SELF-CONSISTENT THRESHOLD OF VOLTAGE-ASSISTED SPIN-TRANSFER WRITING

Premises and conventions

• Free layer = macrospin. Unit vector m, total moment μ (A m²), polar angle θ from the film normal z, m_z = cos θ.
• Uniaxial perpendicular anisotropy, no applied field, no field-like torque, no thermal noise in the dynamics.
• γ > 0 is the magnitude of the gyromagnetic ratio, e > 0 the elementary charge, α the Gilbert damping.
• V ≥ 0 and I = V/R are magnitudes of the write bias and current. R depends neither on m nor on bias. The whole voltage drops across the tunnel oxide.
• The efficiency η is independent of θ and equal for both write polarities. It is defined by the torque in Problem 1.
• s = +1: the write polarity lowers the anisotropy. s = −1: it raises it.

PROBLEM 1. Drift of the polar component

The energy is E(θ) = E_b sin²θ. A current I pulls m towards the unit vector p. The equation of motion is

  dm/dt = −γ m×B + α m×dm/dt + a m×(p×m),  a = γħηI/(2eμ).

The layer starts near m = +z and is written towards p = −z. Find dm_z/dt.

Solution

Effective field: E = E_b(1 − m_z²), so

  B = −(1/μ) ∂E/∂m = (2E_b/μ) m_z z.

Collect the terms without damping in T:

  T = −γ m×B − a m×(z×m).

Then dm/dt = T + α m×dm/dt. Both T and dm/dt are perpendicular to m. Take m× of this equation and use m×(m×dm/dt) = −dm/dt:

  m×dm/dt = m×T − α dm/dt.

Insert this back:

  (1 + α²) dm/dt = T + α m×T.

Now the z components:

• m×B has none, since B is along z.
• m×(z×m) = z − m_z m has z component 1 − m_z².
• −m×(m×B) has z component (2E_b/μ) m_z (1 − m_z²).
• m×[m×(z×m)] = m×z has none.

Sum:

  (1 + α²) dm_z/dt = (2αγE_b m_z/μ − a)(1 − m_z²).

Define

  c = 4eα/(ħη).

Then ħη/(2e) = 2α/c, and the drift becomes

  (1 + α²) dm_z/dt = (2αγ/μ)(E_b m_z − I/c)(1 − m_z²).  (1)

The azimuth has dropped out. Damping and spin transfer compete in a single bracket.

PROBLEM 2. Threshold current at a fixed barrier

Let E_b > 0 be constant. Find the current above which a slightly tilted m leaves +z, and show that it then reaches −z.

Solution

Near the start m_z is just below 1. The sign of the drift (1) is the sign of E_b − I/c.

• I < cE_b: m_z grows, and m returns to +z.
• I > cE_b: m_z falls, and m leaves +z.

The threshold is therefore

  I_c = cE_b = 4eαE_b/(ħη).  (2)

Above it, E_b m_z − I/c ≤ E_b − I/c < 0 for every m_z between −1 and 1. The drift keeps its sign until m_z approaches −1, so the reversal is complete.

The tilt is needed: at m_z = 1 the factor 1 − m_z² vanishes, and (1) gives no motion.

The opposite write, from −z to +z, follows from a rotation by 180° about x. It maps m_z to −m_z and p to −p, so (2) holds there too.

E_b in (2) is the energy barrier itself: for E_b > 0 the energy rises from 0 at θ = 0 to E_b at θ = 90°.

PROBLEM 3. Barrier under bias

The interface contributes an anisotropy energy K_i sin²θ per area. Its coefficient is linear in the oxide field, with slope of magnitude ξ (J V⁻¹ m⁻¹). The oxide has thickness d, the junction area A. All other anisotropy terms add D sin²θ, with D independent of bias. Find E_b(V).

Solution

The field in the plane-parallel oxide has magnitude V/d. By the definition of s,

  K_i(V) = K_i(0) − sξV/d.

The total energy is [A K_i(V) + D] sin²θ. With the zero-bias barrier E₀ = A K_i(0) + D,

  E_b(V) = E₀ − sbV,  b = ξA/d.  (3)

The change is odd in the field. Reversing the bias reverses both the current and the sign of the anisotropy change. Hence, if one write direction has s = +1, the other has s = −1.

For s = +1 the barrier vanishes at the compensation voltage

  V_K = E₀/b = E₀d/(ξA).

Above V_K the coefficient E_b is negative and the film normal is no longer an easy axis. Equation (1) remains valid, since its derivation did not use the sign of E_b.

PROBLEM 4. Self-consistent threshold

The same voltage drives the current and shifts the barrier. Find the threshold voltage V_c for both signs s, and the condition for its existence.

Solution

At the pole m_z = 1, equation (1) gives instability when I/c > E_b(V). Insert I = V/R and (3):

  V/(cR) > E₀ − sbV.

Multiply by cR and collect V:

  (1 + sκ)V > cRE₀,  κ = cRb = cRξA/d.

κ is a pure number: the barrier change per volt, multiplied by the voltage cR that spin transfer needs per unit of barrier energy.

If 1 + sκ > 0, division gives

  V_c = cRE₀/(1 + sκ) = cRE₀/(1 + s cRξA/d).  (4)

Existence:

• s = +1: 1 + κ > 0, so V_c exists for every κ.
• s = −1, κ < 1: V_c exists.
• s = −1, κ ≥ 1: the left side is zero or negative while cRE₀ > 0. No voltage destabilises the initial state, because the barrier term grows at least as fast as the drive.

Barrier at threshold, from (3) and (4):

  E_b(V_c) = E₀ − sκE₀/(1 + sκ) = E₀/(1 + sκ) > 0.

So for s = +1 the threshold lies below V_K: spin transfer starts the reversal before the anisotropy is compensated. For s = −1 the barrier at threshold is higher than E₀.

PROBLEM 5. Why one correction is not enough

Begin with the threshold at unshifted barrier, V_S = cRE₀. Compute the barrier at this voltage, then a new threshold from that barrier, and repeat. When does the procedure converge, and what error does the first correction leave?

Solution

One step reads

  V(n+1) = cR E_b(V(n)) = V_S − sκV(n),  V(0) = V_S.

Written out, this is a geometric series:

  V(n) = V_S [1 − sκ + κ² − … + (−sκ)ⁿ].

For κ < 1 it converges to V_S/(1 + sκ), which is (4). For κ ≥ 1 it does not converge, although for s = +1 the threshold exists. The linear condition of Problem 4 must then be solved directly.

First correction: V(1) = V_S(1 − sκ). Its error is

  V(1) − V_c = V_S [(1 − sκ)(1 + sκ) − 1]/(1 + sκ) = −κ²V_S/(1 + sκ),

since s² = 1. Where V_c exists, the first correction is too low for both polarities. The magnitude of the error is larger for s = −1, where the denominator is smaller.

PROBLEM 6. Reciprocal form, area and damping

Write (4) so that spin transfer and voltage control separate. Then find how V_c depends on area and on damping.

Solution

Take the reciprocal of (4) and use κ/V_S = b/E₀ = 1/V_K:

  1/V_c = 1/V_S + s/V_K.  (5)

V_S contains α, η and R. V_K contains ξ, d and A. For the two polarities V₊ (s = +1) and V₋ (s = −1), with κ < 1,

  1/V₊ − 1/V₋ = 2/V_K.

Within the premises this difference is independent of damping, efficiency and resistance.

Area. Let ρ = RA be the resistance–area product. Then

  κ = cρξ/d,  V_S = cρE₀/A.

κ does not depend on A at fixed ρ. If E₀/A is fixed as well, V_c does not depend on A either.

Damping. c is proportional to α, and so are V_S and κ. Differentiate ln V_c = ln V_S − ln(1 + sκ):

  d ln V_c/d ln α = 1 − sκ/(1 + sκ) = 1/(1 + sκ).  (6)

For s = +1 the threshold varies less than proportionally with α, for s = −1 more than proportionally. The write with s = −1 loses its threshold when κ reaches 1, that is at the damping

  α* = α/κ = ħηd/(4eρξ).

PROBLEM 7. Bias beyond compensation

For s = +1 let V exceed V_K, so that E_b < 0. The voltage is held until m_z has settled and is then switched off abruptly. Is the layer written?

Solution

Now E_b = −(bV − E₀). The bracket in (1) is

  −(bV − E₀)m_z − V/(cR).

At m_z = 1 it is negative, so m leaves +z. It vanishes at

  m* = −V/[cR(bV − E₀)] = −V/(κV − V_S).

Case (i): (κ − 1)V ≤ V_S. Then m* ≤ −1. The bracket is negative for all m_z between −1 and 1, and m_z tends to −1.

Case (ii): (κ − 1)V > V_S, which requires κ > 1. Then −1 < m* < 0. The bracket is negative above m* and positive below it, so m_z settles at m*.

After switch-off I = 0 and E_b = E₀. Equation (1) becomes

  (1 + α²) dm_z/dt = (2αγE₀/μ) m_z(1 − m_z²).

A negative m_z goes to −1, so the layer is written in both cases. Within the premises, overshooting V_K does not undo a write with s = +1.

PROBLEM 8. Low-damping CoFeB free layer

A model of a low-damping CoFeB free layer has α = 0.004. The junction is a disc of diameter 40 nm with an oxide of thickness 1.5 nm. The zero-bias barrier is 60 k_BT at 300 K. Assumed model parameters: η = 0.6, ρ = 10⁻¹⁰ Ω m², ξ = 10⁻¹³ J V⁻¹ m⁻¹.

(a) Find both write thresholds.
(b) Repeat for a damping of 0.008, all else equal.
(c) Both writes must have thresholds no higher than 1 V. Find the largest ρ at the original damping, with E₀, η, ξ and d unchanged.

Solution

(a) Ingredients:

  A = πD²/4 = 1260 nm², with D the diameter
  E₀ = 2.49 × 10⁻¹⁹ J
  R = ρ/A = 7.96 × 10⁴ Ω
  c = 4eα/(ħη) = 4.05 × 10¹³ A/J
  cE₀ = 1.01 × 10⁻⁵ A
  V_S = cRE₀ = 0.801 V
  V_K = E₀d/(ξA) = 2.97 V
  κ = V_S/V_K = 0.270

Since κ < 1, both thresholds exist. Equation (4) gives:

  s = +1: V₊ = 0.631 V, current 7.93 × 10⁻⁶ A, barrier at threshold 47.2 k_BT
  s = −1: V₋ = 1.10 V, current 1.38 × 10⁻⁵ A, barrier at threshold 82.2 k_BT

The ratio is V₋/V₊ = (1 + κ)/(1 − κ) = 1.74. The first correction of Problem 5 would put the s = −1 threshold at 1.02 V, which is too low.

(b) V_S and κ scale with α. The new value is κ = 0.540, still below 1:

  V₊ = 1.04 V, a factor 1.65 above (a)
  V₋ = 3.48 V, a factor 3.17 above (a)

Doubling the damping less than doubles V₊ and more than doubles V₋, in line with (6). The s = −1 threshold disappears at α* = 0.0148. In this model low damping therefore helps the s = −1 write most: it lowers the required current and keeps κ away from 1.

The s = −1 threshold curves upward ever more steeply as the damping grows, while the s = +1 threshold flattens below the straight line of V_S. The three voltages are plotted against α for the disc of diameter 40 nm, with d = 1.5 nm, E₀ = 60 k_BT at 300 K, η = 0.6, ρ = 10⁻¹⁰ Ω m² and ξ = 10⁻¹³ J V⁻¹ m⁻¹ held fixed.

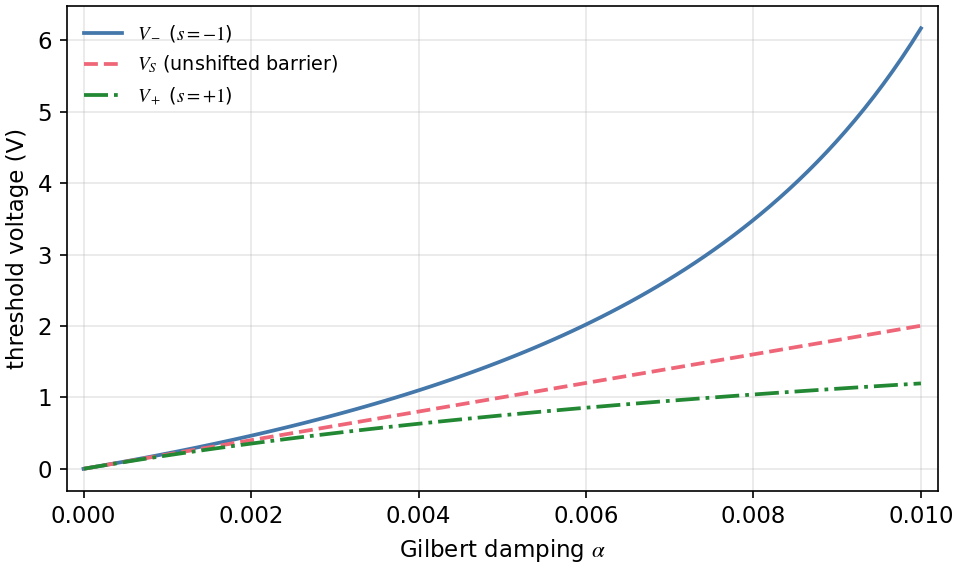

(c) V₋ exceeds V₊, so V₋ sets the limit. Set V₋ = V_max in (5):

  1/V_S = 1/V_max + 1/V_K,  V_S = V_max V_K/(V_max + V_K).

V_K does not contain ρ, and V_S = cρE₀/A. Hence

  ρ_max = A V_max V_K/[cE₀(V_max + V_K)] = 9.33 × 10⁻¹¹ Ω m².

This is below the assumed ρ, consistent with V₋ > V_max in (a). Ignoring the voltage-controlled anisotropy would set V_S = V_max and allow ρ = 1.25 × 10⁻¹⁰ Ω m². At that product (4) gives V₋ = 1.51 V, above the limit.

These voltages and products belong to the model with its assumed η, ρ and ξ.